# Skeletal electron pairs of B₂₀H₁₆: the Jemmis mno rule

## Problem

A condensed polyhedron, or macropolyhedron, is a framework of cages that have atoms in common. Take as the assumed model of $\mathrm{B_{20}H_{16}}$ a framework of 2 closed cages, each a deformed icosahedron with 12 vertices. The shared atoms carry no hydrogen and form a puckered ring, whose links are the edges that the cages have in common. Every other boron atom carries one outward-pointing hydrogen atom. Boron has 3 valence electrons and four valence orbitals, and hydrogen has one of each.

**Skeletal orbitals.** An unshared atom $i$ spends one outward hybrid and one electron on its bond to hydrogen. Its other three orbitals are called skeletal: an inward radial hybrid $r_i$ and two 2p orbitals tangent to the cage surface. All four orbitals of a shared atom are skeletal. A skeletal pair is a pair of electrons in a molecular orbital built from these orbitals.

The skeletal orbitals are taken to be orthonormal, with the same on-site energy and no coupling within one atom. The on-site energy is the zero of energy, and a level is called bonding when its energy is negative.

**Hückel model of one cage.** In a regular icosahedron, orbitals interact along the edges and in no other way. For the edge $ij$, let $t_{ij}$ be the tangential orbital on $i$ whose positive lobe points towards $j$. Let $b_i$ and $b_j$ be the tangential orbitals perpendicular to the plane through the edge and the cage centre, both pointing to the same side. Reflection in that plane forbids coupling of a $b$ orbital to an $r$ or $t$ orbital. The other matrix elements have the following assumed values, which are parameters of the model.

| Coupling | Matrix element | Assumed value |
|---|---|---|
| radial with radial | $\langle r_i\vert H\vert r_j\rangle=-\beta_r$ | $\beta_r$ = 2 eV |
| tangential, σ type | $\langle t_{ij}\vert H\vert t_{ji}\rangle=-\beta_\sigma$ | $\beta_\sigma$ = 3 eV |
| tangential, π type | $\langle b_i\vert H\vert b_j\rangle=-\beta_\pi$ | $\beta_\pi$ = 1 eV |
| radial with tangential | $\langle r_i\vert H\vert t_{ji}\rangle=-\beta_x$ | $\beta_x$ = 1.5 eV |

**Premises for condensation.** A closed cage is a polyhedron with triangular faces. Its bonding space is the space spanned by its bonding skeletal orbitals, so every nonzero function in that space has negative mean energy. The counting model rests on four premises.

1. A closed cage with $v$ vertices has a bonding space of dimension $v+1$ (Wade's rule), whether it stands alone or in a framework. The dimension is unchanged when unshared vertices are removed or faces are capped with extra atoms.
2. The framework can be built one cage at a time, each new cage sharing $s$ atoms with one earlier cage. No atom belongs to more than two cages.
3. For $s\ge2$ the shared atoms form a ring with $s$ links; for $s=2$ these are two bent links between the same two atoms. Each shared atom has two hybrids along the links, used by both cages, and one further hybrid for each cage. The in-phase combination of the two hybrids of a link lies in both bonding spaces, and the out-of-phase combination is orthogonal to both. For $s=1$ all four orbitals of the shared atom are open to both cages.
4. The framework has a closed shell when its filled skeletal orbitals span the sum of the bonding spaces of its cages.

**Tasks.**

- (a) Find the skeletal levels of one icosahedron in eV and count the bonding ones. Repeat the count with one vertex removed.
- (b) Derive the number of skeletal pairs of a framework with $m$ cages, $n$ vertex atoms, $o$ junctions through a single shared atom, $p$ missing vertices and $q$ caps.
- (c) Find the number of skeletal pairs and the closed-shell charge of $\mathrm{B_{20}H_{16}}$. Compare with two icosahedra that share one, two or three atoms.
- (d) Reduce the rule to the cases of one cage and of fused planar carbon rings.

## Solution

### (a) The levels of one icosahedron

The cage has 12 radial and 24 tangential orbitals, and its point group is $I_h$. The radial set has character 12 for the identity, 2 for a fivefold rotation, 4 for a reflection and 0 for the other operations. The tangential set has character 24 for the identity, $4\cos\varphi$ for a fivefold rotation through the angle $\varphi$, and 0 for the other operations. Reduction gives

$$\Gamma_{\mathrm{rad}}=a_g+t_{1u}+h_g+t_{2u},$$

$$\Gamma_{\mathrm{tan}}=t_{1u}+h_g+g_u+t_{1g}+h_u+g_g .$$

The labels $a$, $t$, $g$ and $h$ denote degeneracies 1, 3, 4 and 5. No representation occurs twice within a set, and the two sets have $t_{1u}$ and $h_g$ in common. The secular problem therefore splits into single levels and two $2\times2$ blocks.

Put one vertex at the north pole and one at the south pole. The other ten form an upper and a lower pentagon. A pentagon vertex has five neighbours: the nearer pole, two vertices of its own pentagon and two of the other pentagon. Measured in the tangent plane from the direction of the nearer pole, they lie at $0$, $\pm2\pi/5$ and $\pm4\pi/5$.

**Radial levels.** Give the north pole the coefficient $f_0$ and the upper pentagon $f_1$. Give the opposite vertices $\eta f_0$ and $\eta f_1$, where $\eta=\pm1$ is the parity under inversion. With the energy written as $E=-\lambda\beta_r$, the Hückel equations are

$$\lambda f_0=5f_1,\qquad \lambda f_1=f_0+2(1+\eta)f_1 .$$

For $\eta=+1$ they give $\lambda^2-4\lambda-5=0$, with roots $\lambda=5$ (the constant function, $a_g$) and $\lambda=-1$ ($h_g$). For $\eta=-1$ they give $\lambda^2=5$, with roots $\lambda=\sqrt5$ (coefficients proportional to height, $t_{1u}$) and $\lambda=-\sqrt5$ ($t_{2u}$).

**Tangential levels.** Write each tangential energy as

$$E=-S\beta_\sigma-\Pi\beta_\pi ,$$

where $S$ and $\Pi$ are pure numbers. On each pentagon vertex take the 2p orbital that points towards the nearer pole, with coefficient 1 in the upper pentagon and $\eta$ in the lower. This function is unchanged by the rotations about the polar axis and by the reflections that contain it. It belongs to $t_{1u}$ for $\eta=-1$ and to $h_g$ for $\eta=+1$. Resolving each orbital along and across the four edges to other pentagon vertices gives

$$S=2\cos^2\frac{2\pi}{5}+2\eta\cos^2\frac{4\pi}{5},\qquad \Pi=2\sin^2\frac{2\pi}{5}-2\eta\sin^2\frac{4\pi}{5}.$$

The minus sign arises because orbitals aimed at opposite poles point to opposite sides of the plane of their edge. Hence $(S,\Pi)=(-\sqrt5/2,\ 5/2)$ for $t_{1u}$ and $(3/2,\ \sqrt5/2)$ for $h_g$.

Now turn every tangential orbital through a right angle about its outward radius. This operation reverses the parity. It converts an in-phase σ pair into an out-of-phase π pair, and an in-phase π pair into an out-of-phase σ pair, so it maps $(S,\Pi)$ to $(-\Pi,-S)$. The result is $(-5/2,\ \sqrt5/2)$ for $t_{1g}$ and $(-\sqrt5/2,\ -3/2)$ for $h_u$.

The fourfold levels follow from traces. The Hamiltonian couples no vertex to itself or to the opposite vertex, so its trace vanishes among the even and among the odd tangential functions separately. The coefficients of $\beta_\sigma$ in these two traces give

$$3\left(-\tfrac52\right)+5\left(\tfrac32\right)+4S(g_g)=0,$$

$$3\left(-\tfrac{\sqrt5}{2}\right)+5\left(-\tfrac{\sqrt5}{2}\right)+4S(g_u)=0 .$$

Thus $S(g_g)=0$ and $S(g_u)=\sqrt5$. The right-angle turn then gives $\Pi(g_u)=0$ and $\Pi(g_g)=-\sqrt5$.

**Mixing of the two sets.** Each of the ten orbitals in the tangential function couples to the radial hybrids of its five neighbours. Between the normalised radial and tangential functions of the same parity, the matrix element is

$$X=-\beta_x\,\frac{10\left[f_0+2f_1\left(\cos\frac{2\pi}{5}+\eta\cos\frac{4\pi}{5}\right)\right]}{\sqrt{10\,(2f_0^2+10f_1^2)}} .$$

With $f_0=1$ and $f_1=\lambda/5$, this is $-\sqrt{10}\,\beta_x$ for $t_{1u}$ and $-\sqrt6\,\beta_x$ for $h_g$. With the radial function listed first, the blocks are

$$H(t_{1u})=\begin{pmatrix}-\sqrt5\,\beta_r&-\sqrt{10}\,\beta_x\\-\sqrt{10}\,\beta_x&\frac{\sqrt5}{2}\beta_\sigma-\frac52\beta_\pi\end{pmatrix}=\begin{pmatrix} -4.47 & -4.74 \\ -4.74 & 0.85 \end{pmatrix}\mathrm{eV},$$

$$H(h_g)=\begin{pmatrix}\beta_r&-\sqrt6\,\beta_x\\-\sqrt6\,\beta_x&-\frac32\beta_\sigma-\frac{\sqrt5}{2}\beta_\pi\end{pmatrix}=\begin{pmatrix} 2.00 & -3.67 \\ -3.67 & -5.62 \end{pmatrix}\mathrm{eV}.$$

A block with diagonal elements $A$ and $D$ has the levels

$$E_\pm=\frac{A+D}{2}\pm\sqrt{\left(\frac{A-D}{2}\right)^2+X^2}.$$

Their product is $AD-X^2$, so diagonal elements of opposite sign give one bonding and one antibonding level. For positive couplings this is the case in the $h_g$ block. It is the case in the $t_{1u}$ block when $\beta_\sigma>\sqrt5\,\beta_\pi$, a condition that also makes $t_{1g}$ antibonding. The assumed values meet it, since 3 eV exceeds 2.24 eV.

The levels of the model cage, in ascending order, are:

| Level | Degeneracy | Expression | Energy (eV) |
|---|---|---|---|
| $a_g$ | 1 | $-5\beta_r$ | -10.00 |
| $t_{1u}$ | 3 | $E_-$ | -7.25 |
| $h_g$ | 5 | $E_-$ | -7.10 |
| $g_u$ | 4 | $-\sqrt5\,\beta_\sigma$ | -6.71 |
| $g_g$ | 4 | $\sqrt5\,\beta_\pi$ | 2.24 |
| $h_g$ | 5 | $E_+$ | 3.48 |
| $t_{1u}$ | 3 | $E_+$ | 3.63 |
| $t_{2u}$ | 3 | $\sqrt5\,\beta_r$ | 4.47 |
| $h_u$ | 5 | $\frac{\sqrt5}{2}\beta_\sigma+\frac32\beta_\pi$ | 4.85 |
| $t_{1g}$ | 3 | $\frac52\beta_\sigma-\frac{\sqrt5}{2}\beta_\pi$ | 6.38 |

The number of bonding orbitals is $1+3+5+4=13$, which is $v+1$ for $v=12$. The gap between the bonding and antibonding sets is

$$E(g_g)-E(g_u)=\sqrt5\,(\beta_\sigma+\beta_\pi)=8.94\ \mathrm{eV}.$$

Removing one vertex deletes three rows and three columns of the Hückel matrix. Numerical diagonalisation of the remainder, with levels numbered from the bottom, gives $E_{13}=-2.84$ eV and $E_{14}=2.24$ eV. The open cage therefore keeps 13 bonding orbitals. Both counts agree with premise 1.

The plot below follows the highest of the first four levels in the table (the lower set, 13 orbitals) and the lowest of the other six (the upper set) as $\beta_\sigma$ varies in the closed cage, with $\beta_r$ = 2 eV, $\beta_\pi$ = 1 eV and $\beta_x$ = 1.5 eV held fixed. The curves lie on opposite sides of zero once $\beta_\sigma$ exceeds $\beta_\pi/\sqrt5$ = 0.45 eV, where $t_{1g}$ becomes antibonding. The count of 13 bonding orbitals therefore holds over a wide range around the assumed $\beta_\sigma$ = 3 eV, and the condition $\beta_\sigma>\sqrt5\,\beta_\pi$ is sufficient but not necessary.

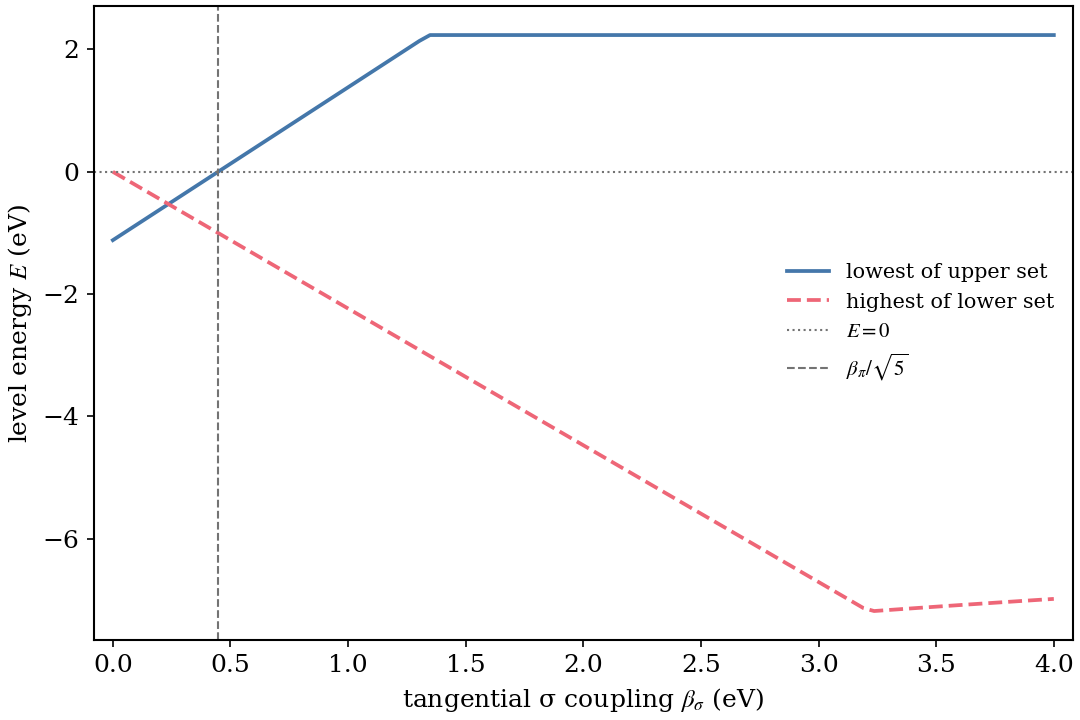

### (b) The count for a condensed framework

Premise 1 fixes the dimension of each bonding space, and premise 3 fixes the form of the orbitals at a junction. By premise 4, the number $N$ of skeletal pairs is the dimension of the sum of the bonding spaces.

Add the cages one at a time, as premise 2 allows. Let $W$ be the sum of the bonding spaces already in place and $V$ the bonding space of the new cage. Grassmann's dimension formula states that

$$\dim(W+V)=\dim W+\dim V-\dim(W\cap V).$$

A function in $W\cap V$ must be built from orbitals that both sides of the junction use. There are two cases.

**A shared ring, $s\ge2$.** The orbitals used by both sides are the $2s$ link hybrids. They form $s$ in-phase and $s$ out-of-phase combinations. A function in $V$ is orthogonal to the out-of-phase combinations, so a common function is a sum of in-phase ones. All of these lie in both spaces, and therefore $\dim(W\cap V)=s$.

**A single shared atom, $s=1$.** A common function would be confined to that atom, and its mean energy would be the on-site energy, zero. Every nonzero function in $V$ has negative mean energy. Therefore $\dim(W\cap V)=0$, which is one less than $s$.

Let cage $i$ derive from a closed parent with $v_i$ vertices, and let junction $j$ have $s_j$ shared atoms. If $o$ of the junctions consist of a single atom, the dimensions of the intersections add up to $\sum_j s_j-o$. Summing over the $m$ cages gives

$$N=\sum_{i=1}^{m}(v_i+1)-\left(\sum_j s_j-o\right). \tag{1}$$

Next count the vertex atoms, including the caps. The sum of the $v_i$ counts each shared atom twice, includes the $p$ missing vertices and omits the $q$ caps. Hence

$$n=\sum_i v_i-\sum_j s_j-p+q .$$

Substituting $\sum_i v_i-\sum_j s_j=n+p-q$ into equation (1) gives the Jemmis mno rule,

$$\boxed{N=m+n+o+p-q} \tag{2}$$

for any framework that satisfies premises 1 to 4.

**Electron supply.** An unshared atom with $z$ valence electrons puts one into its bond to hydrogen and gives $z-1$ to the skeleton. A shared atom has no such bond and gives all $z$. A BH unit thus supplies 2 electrons, and a shared boron atom supplies 3. If the neutral atoms supply $N_e$ skeletal electrons in all, the closed-shell species has the charge $Qe$, where $e$ is the elementary charge and

$$Q=N_e-2N. \tag{3}$$

### (c) Application to B₂₀H₁₆

Two separate cages would have 24 vertices, and the molecule has 20 boron atoms. The number of shared atoms is therefore

$$s=24-20=4.$$

This leaves 16 unshared atoms, one for each hydrogen atom in the formula. The junction is a ring, so $o=0$. Both cages are closed and uncapped, so $p=q=0$. Equation (2) gives

$$N=m+n=2+20=22\ \text{pairs}.$$

In terms of equation (1), each cage has 13 bonding orbitals, of which 4 are the ring bonds common to both. The filled set consists of those ring bonds and 9 further orbitals in each cage.

The BH units supply 32 electrons and the shared atoms supply 12, so

$$N_e=16\times2+4\times3=44\ \text{electrons}.$$

Equation (3) then gives

$$Q=44-2\times 22=0 .$$

**The model of $\mathrm{B_{20}H_{16}}$ needs 22 skeletal pairs, and its neutral atoms supply that number. It has a closed shell at zero charge.**

The total valence count agrees. The molecule has 76 valence electrons, or 38 pairs, and its 16 B–H bonds leave 22 pairs for the skeleton. With three orbitals on each unshared atom and four on each shared atom there are 64 skeletal orbitals, of which 42 stay empty.

**Other junctions.** For two closed, uncapped boron cages with $s$ shared atoms, the supply is $N_e=2(n-s)+3s=2n+s$ and the demand is $2N=2(2+n+o)$. The number of vertices cancels from equation (3):

$$Q=s-4-2o .$$

For two icosahedra, $n=24-s$, and the model gives:

| Shared atoms $s$ | Formula | $o$ | $N$ (pairs) | $N_e$ (electrons) | Charge ($e$) |
|---|---|---|---|---|---|
| 1 | $\mathrm{B_{23}H_{22}}$ | 1 | 26 | 47 | -5 |
| 2 | $\mathrm{B_{22}H_{20}}$ | 0 | 24 | 46 | -2 |
| 3 | $\mathrm{B_{21}H_{18}}$ | 0 | 23 | 45 | -1 |
| 4 | $\mathrm{B_{20}H_{16}}$ | 0 | 22 | 44 | 0 |

Within the model, two closed boron cages of any size form a neutral closed shell when they share four atoms, and an anion when they share fewer.

### (d) One cage and fused rings

**One cage.** With $m=1$ there is no junction, so $o=0$ and equation (2) becomes

$$N=n+1+p-q .$$

This returns Wade's $n+1$ pairs for a closed (*closo*) cage. It gives $n+2$ with one vertex missing (*nido*), $n+3$ with two missing (*arachno*), and $n$ for a closed cage with one cap. The twelve BH units of a single icosahedron supply 24 electrons against a demand of 13 pairs, so the closed-shell species is $\mathrm{B_{12}H_{12}^{2-}}$.

**Fused rings.** Treat a planar carbon ring as a bipyramid with both apices missing. Take $k$ such rings, joined through shared edges as premise 2 requires, so that no atom lies in three rings. Then $m=k$, $p=2k$ and $o=q=0$, and equation (2) gives

$$N=n+3k .$$

By Euler's formula, a connected planar skeleton with $n$ atoms and $k$ rings has $n+k-1$ edges. Assign one σ pair to each edge. The remaining pairs are π pairs, and their number is

$$N_\pi=(n+3k)-(n+k-1)=2k+1 .$$

The closed shell therefore holds $4k+2$ π electrons, where $k$ is the number of rings.

Carbon has four valence electrons, so a CH unit supplies 3 and a shared carbon atom supplies 4. There are $2(k-1)$ shared atoms, which makes $N_e=3n+2(k-1)$. Equation (3) gives

$$Q=n-(4k+2).$$

If all the rings are hexagons, the first has six atoms and each further ring adds four. Then $n=4k+2$, and the closed shell is neutral for every $k$.

For two hexagons, the skeleton of $\mathrm{C_{10}H_8}$, the rule gives 16 skeletal pairs, of which 11 are σ pairs and 5 are π pairs. Diagonalising the π Hückel matrix of this skeleton, with the same coupling on every edge, gives the same number of bonding π orbitals, 5.